## Melted fraction after adiabatic superheating

A laser pulse can deposit heat in a solid before melting or conduction has taken it up. The following problems find the state to which such a superheated solid relaxes, and apply the result to a model amorphous silicon film.

**Conventions.** All extensive quantities are per unit mass. The pressure is fixed, and the work done against it is the sole work, so that the enthalpy $h$ changes by the heat received. The solid melts at $T_m$ with latent heat $L_m>0$. The heat capacities at constant pressure, $c$ for the solid and $c_l$ for the liquid, are positive constants. The mass fraction of liquid is $x$, interfacial energies are left out, and solid and liquid share one temperature $\theta$. The enthalpy and entropy of the solid are set to zero at $T_m$. Hence

$$h_s=c(\theta-T_m),\qquad h_l=L_m+c_l(\theta-T_m),$$

$$s_s=c\ln\frac{\theta}{T_m},\qquad s_l=\frac{L_m}{T_m}+c_l\ln\frac{\theta}{T_m}.$$

The term $L_m/T_m$ makes the Gibbs energies $g=h-\theta s$ of the two phases equal at $T_m$.

### Problem 1. Temperature of a partly melted solid

A solid is heated to $T>T_m$ while it is still entirely solid. It then exchanges no heat with its surroundings. Find its temperature $\theta$ when a fraction $x$ has melted, and the fraction at which $\theta=T_m$.

**Solution.** At constant pressure and without heat exchange, the enthalpy keeps its initial value $c(T-T_m)$:

$$(1-x)\,c(\theta-T_m)+x\left[L_m+c_l(\theta-T_m)\right]=c(T-T_m).$$

Collecting the terms in $\theta-T_m$ gives

$$\theta(x)=T_m+\frac{c(T-T_m)-xL_m}{(1-x)c+xc_l}.$$

The denominator is positive for $0\le x\le1$, so the numerator fixes the sign of $\theta-T_m$. The numerator vanishes at

$$x^*=\frac{c(T-T_m)}{L_m}.$$

The mixture is hotter than $T_m$ for $x<x^*$ and colder for $x>x^*$. The liquid's heat capacity does not enter $x^*$, because at $\theta=T_m$ the liquid carries the latent heat and no further enthalpy.

### Problem 2. Where melting stops

Enthalpy conservation permits many values of $x$. Use the second law to find the one at which the isolated material comes to rest. Take as a premise that the liquid has the larger entropy, $s_l>s_s$, at all temperatures that the mixture can visit and between them and $T_m$.

**Solution.** The entropy of the mixture is $s(x)=(1-x)s_s(\theta)+x\,s_l(\theta)$ with $\theta=\theta(x)$. Write $C=(1-x)c+xc_l$. Since $ds_s/d\theta=c/\theta$ and $ds_l/d\theta=c_l/\theta$,

$$\frac{ds}{dx}=s_l-s_s+\frac{C}{\theta}\frac{d\theta}{dx}.$$

Differentiating the constant enthalpy gives $h_l-h_s+C\,d\theta/dx=0$. Inserting this,

$$\frac{ds}{dx}=s_l-s_s-\frac{h_l-h_s}{\theta}=\frac{g_s-g_l}{\theta}.$$

The difference $g_s-g_l$ vanishes at $T_m$, and its temperature derivative is $s_l-s_s>0$. It is therefore positive above $T_m$ and negative below. By Problem 1, $s(x)$ rises for $x<x^*$ and falls for $x>x^*$.

An isolated system at constant pressure evolves towards the largest entropy at its given enthalpy. Two cases follow:

- If $x^*\le1$, the maximum lies at $x=x^*$, where $\theta=T_m$.
- If $x^*>1$, the entropy rises over the whole interval, and the maximum lies at $x=1$.

In the first case the entropy produced is the final value $x^*L_m/T_m$ less the initial value $c\ln(T/T_m)$:

$$\Delta s=c\left[\frac{T-T_m}{T_m}-\ln\frac{T}{T_m}\right].$$

Since $\ln(1+u)<u$ for $u>0$, this is positive for every $T>T_m$. The relaxation is irreversible although no heat leaves the material.

When $c_l=c$, the entropy difference $s_l-s_s$ equals $L_m/T_m$ at every temperature, and the premise of this problem holds.

### Problem 3. Partial and complete melting

State the final liquid fraction and the final temperature $T_f$ for every $T\ge T_m$. Find the heat needed to melt the solid completely from a starting temperature $T_0<T_m$.

**Solution.** The first case of Problem 2 requires $c(T-T_m)\le L_m$. It gives

$$\boxed{\,x=\frac{c(T-T_m)}{L_m},\qquad T_f=T_m\qquad\text{for}\quad T_m\le T\le T_m+\frac{L_m}{c}\,}$$

Complete melting thus requires that $T$ reach

$$T_{\rm full}=T_m+\frac{L_m}{c}.$$

Above this threshold $x=1$, and Problem 1 gives the temperature of the liquid:

$$T_f=T_m+\frac{c(T-T_m)-L_m}{c_l}\qquad\text{for}\quad T>T_{\rm full}.$$

At the threshold this expression equals $T_m$, so the two branches join.

If $c$ has the same constant value down to $T_0$, the heat needed to reach the threshold is

$$q_{\rm full}=c(T_{\rm full}-T_0)=c(T_m-T_0)+L_m.$$

The right-hand side is also the heat for slow melting, in which the solid is warmed to $T_m$ and then melted there. Superheating changes the order in which the heat is stored and leaves its total unchanged.

### Problem 4. What "fast" means

Heating takes a finite time, and melting can begin before it ends. Let the solid be at $T_m$ at time $t=0$ and absorb a constant power $P$ per unit mass until $t=t_p$. Take $c_l=c$, and assume the rate law $dx/dt=\kappa(\theta-T_m)$ with constant $\kappa>0$ while solid remains. Let $T=T_m+Pt_p/c$ be the temperature that the same heat would produce without melting, with $T\le T_{\rm full}$.

(a) Find the superheat at the end of the pulse. (b) Find the final liquid fraction. (c) Find how the fraction changes if heat $q$ per unit mass has been conducted away.

**Solution.** (a) With $u=\theta-T_m$, the enthalpy balance is $c\,du/dt+L_m\,dx/dt=P$. The rate law turns it into

$$\frac{du}{dt}=\frac{P}{c}-\frac{u}{\tau},\qquad \tau=\frac{c}{\kappa L_m}.$$

The solution with $u(0)=0$ is $u=(P\tau/c)\left(1-e^{-t/\tau}\right)$. At the end of the pulse,

$$u_p=(T-T_m)\,r,\qquad r=\frac{1-e^{-z}}{z},\qquad z=\frac{t_p}{\tau}.$$

For $z>0$ the inequalities $1-z<e^{-z}<1-z+z^2/2$ give $1-z/2<r<1$. The solid therefore reaches $T$ to within a relative shortfall of superheat smaller than $t_p/(2\tau)$. "Faster than it can melt" means $t_p\ll\tau$.

(b) After the pulse $u=u_p\,e^{-(t-t_p)/\tau}$. The melted fraction is $\kappa$ times the time integral of $u$. Since $u$ tends to zero, the enthalpy balance integrated over all times gives

$$x(\infty)=\frac{Pt_p}{L_m}=\frac{c(T-T_m)}{L_m}.$$

The duration $t_p$ drops out at fixed absorbed heat. It affects the peak temperature and the part melted during the pulse, which is

$$x(t_p)=\frac{Pt_p-cu_p}{L_m}=(1-r)\,x(\infty).$$

(c) If heat $q\le c(T-T_m)$ has left the material and the phases have come to equilibrium, their enthalpy is $c(T-T_m)-q$. At $\theta=T_m$ this must equal $xL_m$, so

$$x=\frac{c(T-T_m)-q}{L_m}.$$

The relative loss of melted fraction is $q/[c(T-T_m)]$. "Faster than it can conduct" means that this ratio is small when the phases reach equilibrium.

### Problem 5. Melting point and latent heat of an amorphous solid

An amorphous solid is treated as a metastable phase of fixed structure. Its enthalpy exceeds that of the crystal by $\eta$ and its entropy by $\sigma$. The crystal melts at $T_{\rm cr}$ with latent heat $L_{\rm cr}$. Crystal, amorphous solid and liquid have the same constant heat capacity $c$. Let $0<\eta<L_{\rm cr}$ and $0\le\sigma<L_{\rm cr}/T_{\rm cr}$. Find the latent heat $L_{\rm am}$ and the melting point $T_{\rm am}$ of the amorphous solid, and the condition for $T_{\rm am}<T_{\rm cr}$.

**Solution.** Equal heat capacities make the enthalpy and entropy differences between the phases independent of temperature. Relative to the crystal, the liquid has enthalpy $L_{\rm cr}$ and entropy $L_{\rm cr}/T_{\rm cr}$. Subtracting the values of the amorphous solid gives

$$L_{\rm am}=L_{\rm cr}-\eta,\qquad s_l-s_{\rm am}=\frac{L_{\rm cr}}{T_{\rm cr}}-\sigma.$$

Amorphous solid and liquid have equal Gibbs energies when $L_{\rm am}=T_{\rm am}(s_l-s_{\rm am})$. Hence

$$T_{\rm am}=\frac{L_{\rm cr}-\eta}{L_{\rm cr}/T_{\rm cr}-\sigma},\qquad
T_{\rm cr}-T_{\rm am}=\frac{\eta-\sigma T_{\rm cr}}{L_{\rm cr}/T_{\rm cr}-\sigma}.$$

The amorphous solid has the lower melting point if $\eta>\sigma T_{\rm cr}$. This condition says that its Gibbs energy at $T_{\rm cr}$ lies above that of the crystal.

The thresholds for complete melting then differ by

$$\left(T_{\rm cr}+\frac{L_{\rm cr}}{c}\right)-\left(T_{\rm am}+\frac{L_{\rm am}}{c}\right)=T_{\rm cr}-T_{\rm am}+\frac{\eta}{c}.$$

Both terms are positive. The first comes from the lower melting point and the second from the smaller latent heat.

### Problem 6. A superheated amorphous silicon film

Consider a model amorphous silicon film of thickness $d=$ 50 nm, made of atoms of mass 28.09 amu and initially at 300 K. Its density is assumed to be 2300 kg/m³ and its lateral size is fixed. All phases are assumed to have the Dulong–Petit heat capacity $c=3k_B/m$, which is also used down to the initial temperature. The remaining assumed parameters are

- crystal melting point $T_{\rm cr}=$ 1700 K and latent heat $L_{\rm cr}=$ 1800 kJ/kg,
- excess enthalpy $\eta=$ 450 kJ/kg and excess entropy $\sigma=$ 100 J/(kg K) of the amorphous solid.

The results below belong to this model.

(a) Find $T_{\rm am}$, $L_{\rm am}$ and the threshold for complete melting. (b) Find the final states after heating to 1600 K, 2000 K and 3000 K, and compare them with those of a crystalline film heated to the same temperatures. No crystal forms in the amorphous film or its melt. (c) Find the absorbed fluences for heating to 2000 K and for complete melting. (d) For the case of 2000 K, let the heating above $T_{\rm am}$ take 5 ps and assume a relaxation time $\tau=$ 100 ps. Find the peak superheat. (e) In the same case, let crystal form afterwards, until no amorphous solid is left, still without loss of heat. Find the new liquid fraction.

**Solution.** (a) The heat capacity is $c=$ 888 J/(kg K). Problem 5 gives

- $L_{\rm am}=$ 1350 kJ/kg,
- $T_{\rm am}=$ 1408 K, which lies 292 K below the crystal's melting point.

Complete melting requires a superheat $L_{\rm am}/c=$ 1520 K, and hence heating to

$$T_{\rm full}=T_{\rm am}+\frac{L_{\rm am}}{c},$$

which is 2928 K. For the crystalline film the corresponding threshold is 3727 K.

(b) At 1600 K and 2000 K the amorphous film lies between $T_{\rm am}$ and its threshold, so it ends at $T_{\rm am}$ with $x=c(T-T_{\rm am})/L_{\rm am}$. At 3000 K it is above the threshold and ends as a liquid. With equal heat capacities, the liquid's temperature is $T-L_{\rm am}/c$. The crystalline film stays solid at 1600 K, which is below $T_{\rm cr}$, and melts partly at the two higher temperatures.

| Heated to (K) | Amorphous: liquid fraction | Amorphous: final temperature (K) | Crystalline: liquid fraction | Crystalline: final temperature (K) |
|---|---|---|---|---|
| 1600 | 0.126 | 1408 | 0 | 1600 |
| 2000 | 0.389 | 1408 | 0.148 | 1700 |
| 3000 | 1 | 1480 | 0.641 | 1700 |

At 2000 K the amorphous film melts to a larger fraction than the crystalline one for two reasons. It is further above its melting point, and each unit of melted mass takes up less heat.

The amorphous film starts to melt at a lower temperature than the crystalline one, and its liquid fraction then rises more steeply. The figure shows both final fractions against the temperature $T$ to which the still solid film is heated, with the heat capacity fixed at $c=$ 888 J/(kg K) and no crystal forming in the amorphous film or its melt. The lead of the amorphous film thus grows from 292 K at the onset of melting to 799 K at its completion.

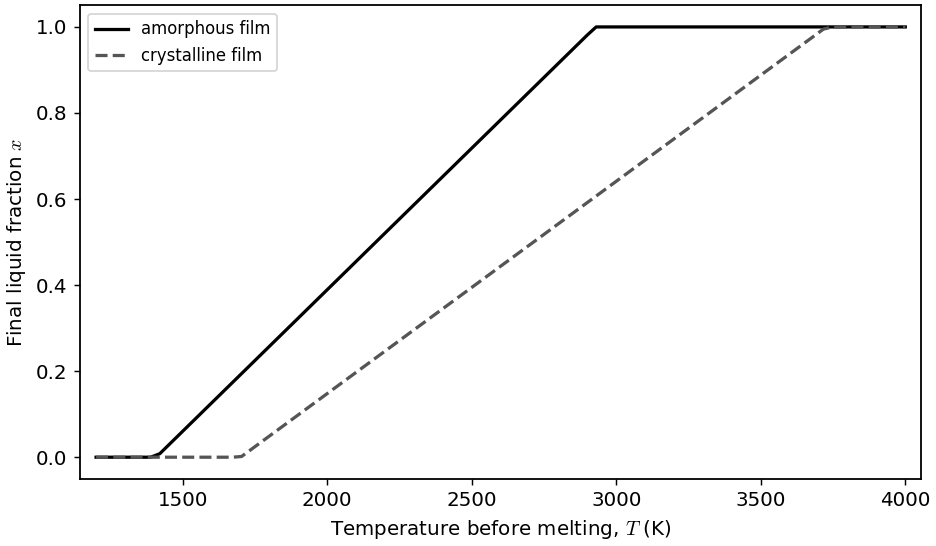

(c) The film has mass $\rho d$ per unit area. Heating it to $T$ requires the absorbed fluence $\rho d\,c(T-T_0)$, which is 174 J/m² for 2000 K. Complete melting requires

$$\rho d\left[c(T_{\rm am}-T_0)+L_{\rm am}\right],$$

which is 268 J/m².

(d) Here 2000 K is the temperature that the absorbed heat would produce without melting. Problem 4 gives $r=$ 0.975, so the superheat peaks at 577 K instead of 592 K. By the end of the pulse a fraction 0.00958 has melted. The final fraction remains 0.389, because the absorbed heat is the same.

(e) The amorphous solid at $T$ has the enthalpy of a crystal superheated to $T+\eta/c$. The result of Problem 3, applied to crystal and liquid at this enthalpy, gives

$$x'=\frac{c(T-T_{\rm cr})+\eta}{L_{\rm cr}},$$

provided that $0\le x'\le1$. For $T=$ 2000 K the fraction is $x'=$ 0.398, and the material is now at $T_{\rm cr}$ instead of $T_{\rm am}$.

The entropy confirms the direction of this step. Measured from the crystal at $T_{\rm cr}$, the mixture of amorphous solid and liquid at $T_{\rm am}$ has

$$s_1=c\ln\frac{T_{\rm am}}{T_{\rm cr}}+(1-x)\sigma+x\frac{L_{\rm cr}}{T_{\rm cr}},$$

while the mixture of crystal and liquid has $s_2=x'L_{\rm cr}/T_{\rm cr}$. Their values are 306 J/(kg K) and 421 J/(kg K), so the entropy rises. The amorphous film's liquid fraction $x$ at $T_{\rm am}$ therefore describes a metastable state, which persists in the model as long as no crystal forms.